# Norm carried by the small component in a Coulomb field

I want the share $N_S$ of the norm that the small component carries when one electron is bound to a point nucleus. I will show that the energy $W$, rest mass included, fixes it as $N_S=(1-W/c^2)/2$. I then check this on the explicit 1s and 2s spinors, and use it to find the factor that is missing when the small component is eliminated and the large component is normalised to one.

## 1. Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that the speed of light is $c=1/\alpha$, with $\alpha$ the fine-structure constant. I abbreviate $\zeta=Z\alpha=Z/c$. My premises are these:

1. One electron obeys the Dirac equation in a static, classical external potential.
2. The nucleus is a fixed point charge, $V=-Z/r$, with the zero of the potential at infinity and $0<\zeta<1$.
3. The state is a normalised bound eigenstate with $-c^2<W<c^2$ and a finite expectation value of $1/r$.

In the standard representation, with $\boldsymbol\sigma$ the Pauli matrices, the Hamiltonian is

$$
H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2+V,\qquad
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
$$

I call the upper two-spinor $\psi_L$ the large component and the lower one $\psi_S$ the small component. The equation $H\psi=W\psi$ then reads

$$
\begin{aligned}
c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_S&=(W-c^2-V)\,\psi_L,\\
c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_L&=(W+c^2-V)\,\psi_S.
\end{aligned}\tag{1}
$$

I write $E=W-c^2$ for the energy without the rest mass and $w=W/c^2$ for the reduced energy. The two partial norms are $N_L=\langle\psi_L|\psi_L\rangle$ and $N_S=\langle\psi_S|\psi_S\rangle$. Normalisation gives $N_L+N_S=1$, and the diagonal form of $\beta$ gives $\langle\beta\rangle=N_L-N_S$. Subtracting the second relation from the first,

$$
N_S=\tfrac12\left(1-\langle\beta\rangle\right).\tag{2}
$$

So what I need is $\langle\beta\rangle$.

## 2. Radial equations and behaviour at the ends

Because the potential is central, I choose states of definite angular momentum,

$$
\psi_L=\frac{P(r)}{r}\,\Omega_{\kappa m_j},\qquad
\psi_S=\frac{i\,Q(r)}{r}\,\Omega_{-\kappa m_j},
$$

with real $P$ and $Q$. The spherical spinors $\Omega$ are orthonormal on the unit sphere. My conventions for them are $(\boldsymbol\sigma\cdot\mathbf L+1)\Omega_{\kappa m_j}=-\kappa\,\Omega_{\kappa m_j}$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m_j}=-\Omega_{-\kappa m_j}$, so that s states have $\kappa=-1$. The partial norms become $N_L=\int_0^\infty P^2dr$ and $N_S=\int_0^\infty Q^2dr$.

The operator identity $\boldsymbol\sigma\cdot\mathbf p=-i\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ gives, for any radial function $f$,

$$
\boldsymbol\sigma\cdot\mathbf p\,\frac{f}{r}\,\Omega_{\kappa m_j}=\frac{i}{r}\left(f'+\frac{\kappa f}{r}\right)\Omega_{-\kappa m_j}.
$$

I apply this to both lines of (1), with $\kappa$ reversed for the small component, and obtain

$$
P'=-\frac{\kappa}{r}P+AQ,\qquad Q'=\frac{\kappa}{r}Q-BP,\tag{3}
$$

where

$$
A=\frac{W+c^2-V}{c},\qquad B=\frac{W-c^2-V}{c}.
$$

I will integrate a total derivative, so I need the behaviour at both ends. Near the origin $A$ and $B$ both behave as $\zeta/r$. Inserting $P\simeq P_0r^s$ and $Q\simeq Q_0r^s$ in (3) gives $(s+\kappa)P_0=\zeta Q_0$ and $(s-\kappa)Q_0=-\zeta P_0$. A nonzero solution requires $s^2=\kappa^2-\zeta^2$, that is

$$
s=\pm\gamma_\kappa,\qquad \gamma_\kappa=\sqrt{\kappa^2-\zeta^2}.
$$

Premise 2 makes $\gamma_\kappa$ real and positive. The integrand of $\langle1/r\rangle$ behaves as $r^{2s-1}$, so premise 3 rejects the negative root. Both radial functions therefore vanish at the origin as $r^{\gamma_\kappa}$.

At large $r$ the terms in $1/r$ drop out of the leading behaviour, and (3) reduces to $P''=\lambda^2P$ with

$$
\lambda=c\sqrt{1-w^2}.
$$

This is real by premise 3. The normalisable solution decays as $e^{-\lambda r}$ times a power of $r$, and $Q$ does the same.

## 3. The identity that fixes the norm

I look for a function whose derivative contains $P^2$ and $Q^2$ with constant coefficients, and try

$$
G(r)=r\left(AQ^2+BP^2\right)-2\kappa PQ.
$$

I differentiate it in two pieces, using (3) each time. In the product $PQ$ the terms in $\kappa$ cancel:

$$
(PQ)'=AQ^2-BP^2.
$$

In the bracket the two cross terms $\mp2ABPQ$ cancel:

$$
\left(AQ^2+BP^2\right)'=A'Q^2+B'P^2+\frac{2\kappa}{r}\left(AQ^2-BP^2\right).
$$

When I multiply the last line by $r$, its final term cancels against $-2\kappa(PQ)'$. Adding the term that comes from differentiating the prefactor $r$, I am left with

$$
G'=(rA)'\,Q^2+(rB)'\,P^2.
$$

Up to here I have not used the form of the central potential. Writing out $A$ and $B$,

$$
c\,G'=\left[W-(rV)'\right]\left(P^2+Q^2\right)-c^2\left(P^2-Q^2\right).\tag{4}
$$

Now premise 2 enters. For the point nucleus $rV=-Z$ is constant, so $(rV)'=0$ and

$$
c\,G'=(W+c^2)\,Q^2+(W-c^2)\,P^2.\tag{5}
$$

I integrate from zero to infinity. At the origin $rA$ and $rB$ tend to $\zeta$, so $G$ vanishes at least as fast as $r^{2\gamma_\kappa}$. At infinity $G$ vanishes exponentially. The left side therefore integrates to zero, and

$$
(W+c^2)\,N_S=(c^2-W)\,N_L.\tag{6}
$$

Collecting the terms in $W$ and in $c^2$ gives $W(N_L+N_S)=c^2(N_L-N_S)$, which is

$$
\langle\beta\rangle=\frac{W}{c^2}.\tag{7}
$$

With (2) I have the result:

$$
\boxed{\;N_S=\frac12\left(1-\frac{W}{c^2}\right)=-\frac{E}{2c^2},\qquad N_L=1+\frac{E}{2c^2}\;}\tag{8}
$$

The small component carries the binding energy divided by twice the rest energy. This holds under premises 1 to 3 for every $\kappa$ and every bound level, with no expansion in $\zeta$. It extends to superpositions within one degenerate level, because states of different $\kappa$ or $m_j$ have orthogonal angular parts in each component and contribute no cross terms to $N_S$.

Comparing (7) with $W=\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle+c^2\langle\beta\rangle+\langle V\rangle$, I also find $\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle=-\langle V\rangle$. This is the virial theorem of the Dirac equation for the Coulomb potential.

## 4. The same result from the mass dependence

For an independent route I let the electron mass $m$ vary at fixed $Z$ and $c$:

$$
H(m)=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2-\frac{Z}{r}.
$$

The dilation $\mathbf r=\tilde{\mathbf r}/m$, $\mathbf p=m\tilde{\mathbf p}$ puts one factor $m$ in front of the first and third terms, and the second term already has one. Hence $H(m)$ is unitarily equivalent to $mH(1)$, and each bound level obeys $W(m)=mW(1)$.

The Hellmann–Feynman theorem, applied to a normalised eigenstate followed smoothly in $m$, gives $dW/dm=\langle\partial H/\partial m\rangle=c^2\langle\beta\rangle$. The left side equals $W/m$, so $\langle\beta\rangle=W/(mc^2)$. At $m=1$ this is (7) again. In this route the point nucleus enters through the scaling of $V$ as an inverse length.

## 5. Direct check on 1s and 2s

I now solve (3) for the two lowest s states and compare their norms with (8). I set $\kappa=-1$ and define

$$
\gamma=\sqrt{1-\zeta^2},\qquad x=\lambda r,\qquad t=\sqrt{\frac{1-w}{1+w}}.
$$

In this notation the claim (6) is $N_S/N_L=t^2$. The coefficients in (3) become $A/\lambda=1/t+\zeta/x$ and $B/\lambda=-t+\zeta/x$, so that

$$
\frac{dP}{dx}=\frac{P}{x}+\left(\frac1t+\frac{\zeta}{x}\right)Q,\qquad
\frac{dQ}{dx}=-\frac{Q}{x}+\left(t-\frac{\zeta}{x}\right)P.\tag{9}
$$

I split off the behaviour at the two ends by writing

$$
P=C\,x^\gamma e^{-x}p(x),\qquad Q=-C\,t\,x^\gamma e^{-x}q(x),
$$

with $C$ a normalisation constant. Substitution in (9) gives

$$
\begin{aligned}
x\frac{dp}{dx}+(\gamma-1-x)\,p+(x+\zeta t)\,q&=0,\\
x\frac{dq}{dx}+(\gamma+1-x)\,q+\left(x-\frac{\zeta}{t}\right)p&=0.
\end{aligned}\tag{10}
$$

**The 1s state.** I try the nodeless solution $p=q=1$. The terms in $x$ cancel in both lines. The constant terms require $t=(1-\gamma)/\zeta$ and $t=\zeta/(1+\gamma)$, and these agree because $\zeta^2=1-\gamma^2$. Their product is $t^2=(1-\gamma)/(1+\gamma)$, and comparison with the definition of $t$ gives $w=\gamma$.

Since $Q=-tP$ at every radius, the ratio of the norms is $t^2$, as claimed. Then $N_S=t^2/(1+t^2)$, or

$$
N_S(1s)=\frac{1-\gamma}{2}.\tag{11}
$$

**The 2s state.** I try polynomials of first degree. The terms in $x^2$ in (10) force equal slopes, so I write $p=p_0-x$ and $q=q_0-x$. The constant terms give

$$
(\gamma-1)\,p_0+\zeta t\,q_0=0,\qquad (\gamma+1)\,q_0-\frac{\zeta}{t}\,p_0=0,
$$

which are equivalent to each other, again because $\zeta^2=1-\gamma^2$. The terms linear in $x$ give

$$
q_0-p_0=\gamma+\zeta t,\qquad q_0-p_0=\frac{\zeta}{t}-\gamma-2.
$$

Equating the two right sides yields $\zeta(1/t-t)=2(1+\gamma)$. From the definition of $t$ I have $1/t-t=2w/\sqrt{1-w^2}$, so $w$ is positive and

$$
w^2=\frac{(1+\gamma)^2}{(1+\gamma)^2+\zeta^2}=\frac{1+\gamma}{2}.
$$

It follows that $\gamma=2w^2-1$, $\zeta t=2w(1-w)$ and $\zeta/t=2w(1+w)$. The conditions reduce to $q_0-p_0=2w-1$ and $wq_0=(1+w)p_0$, with the solution

$$
p_0=w\,(2w-1),\qquad q_0=(1+w)(2w-1).
$$

Because $w>1/\sqrt2$, $p_0$ is positive and $P$ has one radial node, which identifies the state as 2s. The node of $Q$ lies farther out, so $Q/P$ varies with radius and I have to integrate. The difference of the squares is

$$
q^2-p^2=(q_0-p_0)(q_0+p_0-2x),
$$

and $q_0+p_0=4w^2-1=2\gamma+1$. Therefore

$$
\int_0^\infty x^{2\gamma}e^{-2x}\left(q^2-p^2\right)dx
=(2w-1)\int_0^\infty\frac{d}{dx}\left(x^{2\gamma+1}e^{-2x}\right)dx=0.
$$

The weighted integrals of $q^2$ and $p^2$ are equal, so the ratio of the norms is once more $t^2$. This gives

$$
N_S(2s)=\frac12\left(1-\sqrt{\frac{1+\gamma}{2}}\right).\tag{12}
$$

Since $(1-\gamma)/2=1-w_{2s}^2$, the two results are related by $N_S(1s)/N_S(2s)=2(1+w_{2s})$. This ratio is below 4 and tends to 4 as $\zeta\to0$.

## 6. General level and expansion in the nuclear charge

For principal quantum number $n$ I use Sommerfeld's fine-structure formula, which gives the bound levels under the same three premises:

$$
w=\left(1+\frac{\zeta^2}{\nu^2}\right)^{-1/2},\qquad \nu=n-|\kappa|+\gamma_\kappa.
$$

With $\nu=\gamma$ and $\nu=1+\gamma$ it returns the two energies found in section 5. The sign of $\kappa$ does not appear in it, so by (8) the states $2s_{1/2}$ and $2p_{1/2}$ have the same $N_S$.

To expand, I use $\nu=n-\zeta^2/(2|\kappa|)+O(\zeta^4)$, which gives

$$
\frac{\zeta^2}{\nu^2}=\frac{\zeta^2}{n^2}+\frac{\zeta^4}{n^3|\kappa|}+O(\zeta^6).
$$

I insert this in the binomial series $(1+y)^{-1/2}=1-y/2+3y^2/8-\dots$ and then use (8):

$$
N_S=\frac{\zeta^2}{4n^2}+\frac{\zeta^4}{4n^4}\left(\frac{n}{|\kappa|}-\frac34\right)+O(\zeta^6).\tag{13}
$$

For my two states this reads

$$
N_S(1s)=\frac{\zeta^2}{4}+\frac{\zeta^4}{16}+O(\zeta^6),\qquad
N_S(2s)=\frac{\zeta^2}{16}+\frac{5\zeta^4}{256}+O(\zeta^6).
$$

Multiplying (13) by $-2c^2$ recovers the energy. The first term becomes the Schrödinger level $E_{\rm nr}=-Z^2/(2n^2)$, and the second becomes the leading relativistic shift,

$$
E-E_{\rm nr}=-\frac{Z^2\zeta^2}{2n^4}\left(\frac{n}{|\kappa|}-\frac34\right)+O(Z^2\zeta^4).\tag{14}
$$

## 7. The factor missing from unnormalised elimination

By premises 2 and 3 the function $2c^2+E-V$ is positive everywhere. I may therefore solve the second line of (1) for the small component:

$$
\psi_S=X\psi_L,\qquad X=\frac{c}{2c^2+E-V}\,\boldsymbol\sigma\cdot\mathbf p.
$$

Inserting this in the first line gives a two-component equation,

$$
h(E)\,\psi_L=E\,\psi_L,\qquad
h(E)=V+\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{2c^2+E-V}\,\boldsymbol\sigma\cdot\mathbf p.\tag{15}
$$

This equation is homogeneous and leaves the scale of its solution open. By unnormalised elimination I mean solving (15) with a function $\phi$ that obeys $\langle\phi|\phi\rangle=1$, so that the small component is left out of the normalisation. Then $\phi=\psi_L/\sqrt{N_L}$, and the four-spinor rebuilt as $(\phi,X\phi)$ has squared norm $1+S$, where (6) gives

$$
S=\langle X\phi|X\phi\rangle=\frac{N_S}{N_L}=-\frac{E}{2c^2+E}.\tag{16}
$$

Every expectation value formed with that four-spinor is the correct one multiplied by $1+S=1/N_L$. The normalised spinor is

$$
\psi=\sqrt{N_L}\begin{pmatrix}\phi\\X\phi\end{pmatrix},\qquad
\sqrt{N_L}=\sqrt{1+\frac{E}{2c^2}}.\tag{17}
$$

The eigenvalue thus supplies the renormalisation factor without any further integral.

The same $S$ governs the energy dependence of $h$. I hold $\phi$ fixed, replace $E$ in $h$ by a variable $\epsilon$, and integrate by parts once. The surface terms vanish by the behaviour found in section 2, and

$$
\langle\phi|h(\epsilon)|\phi\rangle=\langle\phi|V|\phi\rangle+\int\frac{c^2\,|\boldsymbol\sigma\cdot\mathbf p\,\phi|^2}{2c^2+\epsilon-V}\,d^3r.
$$

Differentiation squares the denominator and reverses the sign. At $\epsilon=E$ the integrand becomes $-|X\phi|^2$, so

$$
\frac{\partial}{\partial\epsilon}\langle\phi|h(\epsilon)|\phi\rangle\bigg|_{\epsilon=E}=-S.
$$

I next find what happens to the eigenvalue when this energy dependence is dropped. The operator $h(0)$ is the Hamiltonian of the zeroth-order regular approximation (ZORA). By (8), $2c^2+E=2c^2N_L$, which leads me to the scaled coordinate $\boldsymbol\rho=N_L\mathbf r$. Under this change of variable

$$
\mathbf p=N_L\,\mathbf p_\rho,\qquad V(r)=N_L\,V(\rho),\qquad
2c^2+E-V(r)=N_L\left[2c^2-V(\rho)\right].
$$

The kinetic term of (15) gains $N_L^2$ from the two momenta and loses one factor $N_L$ through the denominator. The potential term gains one factor $N_L$. Hence $h(E)$ in the variable $\mathbf r$ equals $N_L\,h(0)$ in the variable $\boldsymbol\rho$. The function $\chi(\boldsymbol\rho)=\phi(\boldsymbol\rho/N_L)$ is then an eigenfunction of $h(0)$, with eigenvalue

$$
E_0=\frac{E}{N_L}=(1+S)\,E.\tag{18}
$$

So the ZORA eigenvalue carries the same surplus factor $1+S$ as the norm of the rebuilt spinor.

I can remove this factor using the ZORA solution itself. Let $X_0$ be $X$ with $E$ set to zero, written in the variable $\boldsymbol\rho$. In $X$ the factors $N_L$ from the momentum and from the denominator cancel, so $(X\phi)(\mathbf r)=(X_0\chi)(\boldsymbol\rho)$. The Jacobian cancels in a ratio of norms, and therefore

$$
S=\frac{\langle X_0\chi|X_0\chi\rangle}{\langle\chi|\chi\rangle},\qquad E=\frac{E_0}{1+S}.\tag{19}
$$

Without the division in (19), the level lies too low by an amount that follows from (16) and (18):

$$
E_0-E=SE=-\frac{E^2}{2c^2+E}=-\frac{Z^2\zeta^2}{8n^4}+O(Z^2\zeta^4).\tag{20}
$$

This is of the same order as the relativistic shift (14). Dividing one by the other,

$$
\lim_{\zeta\to0}\frac{E_0-E}{E-E_{\rm nr}}=\frac{1}{4n/|\kappa|-3},\tag{21}
$$

which is 1 for 1s and 1/5 for 2s.

## 8. Numerical illustration: Li²⁺, 1s and 2s

I treat Li²⁺ under premises 1 to 3 with $Z$ = 3. With $c$ = 137.036 in atomic units, I have $\zeta$ = 0.021892 and $\gamma$ = 0.99976034.

I take $N_S$ from (11) and (12). As a check I also generate $Q$ from $P$ with the first equation of (9) and integrate both squares numerically. The remaining rows follow from (8), (13) and (16) to (18).

| Quantity | 1s | 2s |
|---|---|---|
| $W/c^2$ | 0.99976034 | 0.99994008 |
| $N_S$, closed form | 1.19830 × 10⁻⁴ | 2.99584 × 10⁻⁵ |
| $N_S$, numerical integration | 1.19830 × 10⁻⁴ | 2.99584 × 10⁻⁵ |
| Leading term $\zeta^2/(4n^2)$ | 1.19816 × 10⁻⁴ | 2.99539 × 10⁻⁵ |
| $S=N_S/N_L$ | 1.19844 × 10⁻⁴ | 2.99593 × 10⁻⁵ |
| Renormalisation factor $\sqrt{N_L}$ | 0.99994008 | 0.99998502 |
| Dirac energy $E$ (hartree) | -4.5005393 | -1.1251685 |
| ZORA eigenvalue $E_0$ (hartree) | -4.5010787 | -1.1252022 |
| $E-E_{\rm nr}$ (meV) | −14.68 | −4.586 |
| $E_0-E$ (meV) | −14.68 | −0.9173 |

The numerical integrals agree with the closed forms. The 1s small component carries 3.99988 times the norm of the 2s one, just below the limit 4. The closed forms exceed the leading term by the relative amounts 1.20 × 10⁻⁴ for 1s and 1.50 × 10⁻⁴ for 2s, in line with the estimates $\zeta^2/4$ and $5\zeta^2/16$ from (13).

Keeping only the leading term $\zeta^2/(4n^2)$ of (13) requires small $\zeta$, whereas the closed forms (11) and (12) hold for all $0<\zeta<1$, so I plot both against $Z$ for a point nucleus with $c$ = 137.036. They nearly coincide for light nuclei such as lithium, but the closed forms rise increasingly above the leading terms as $Z$ grows. As $\zeta\to1$, $N_S$ tends to 1/2 for 1s and to 0.146 for 2s, while the leading terms reach only 1/4 and 1/16.

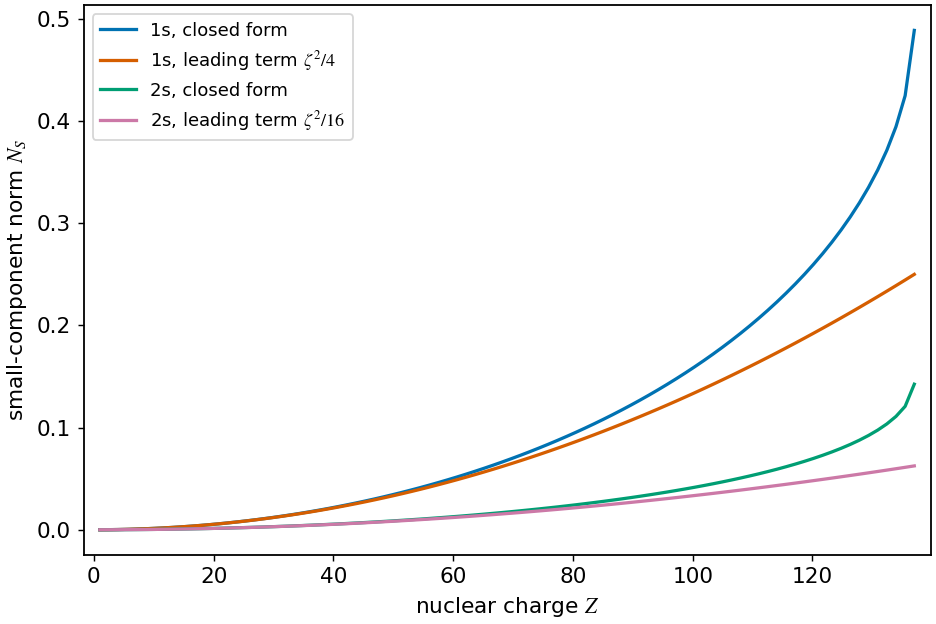

The ratio $(E_0-E)/(E-E_{\rm nr})$ is 1.0001 for 1s and 0.20002 for 2s, close to the limits in (21). In Li²⁺ the missing factor therefore about doubles the relativistic shift of 1s and enlarges that of 2s by about a fifth. Dividing the ZORA eigenvalues by $1+S$ returns -4.5005393 hartree and -1.1251685 hartree, the Dirac energies of the two states.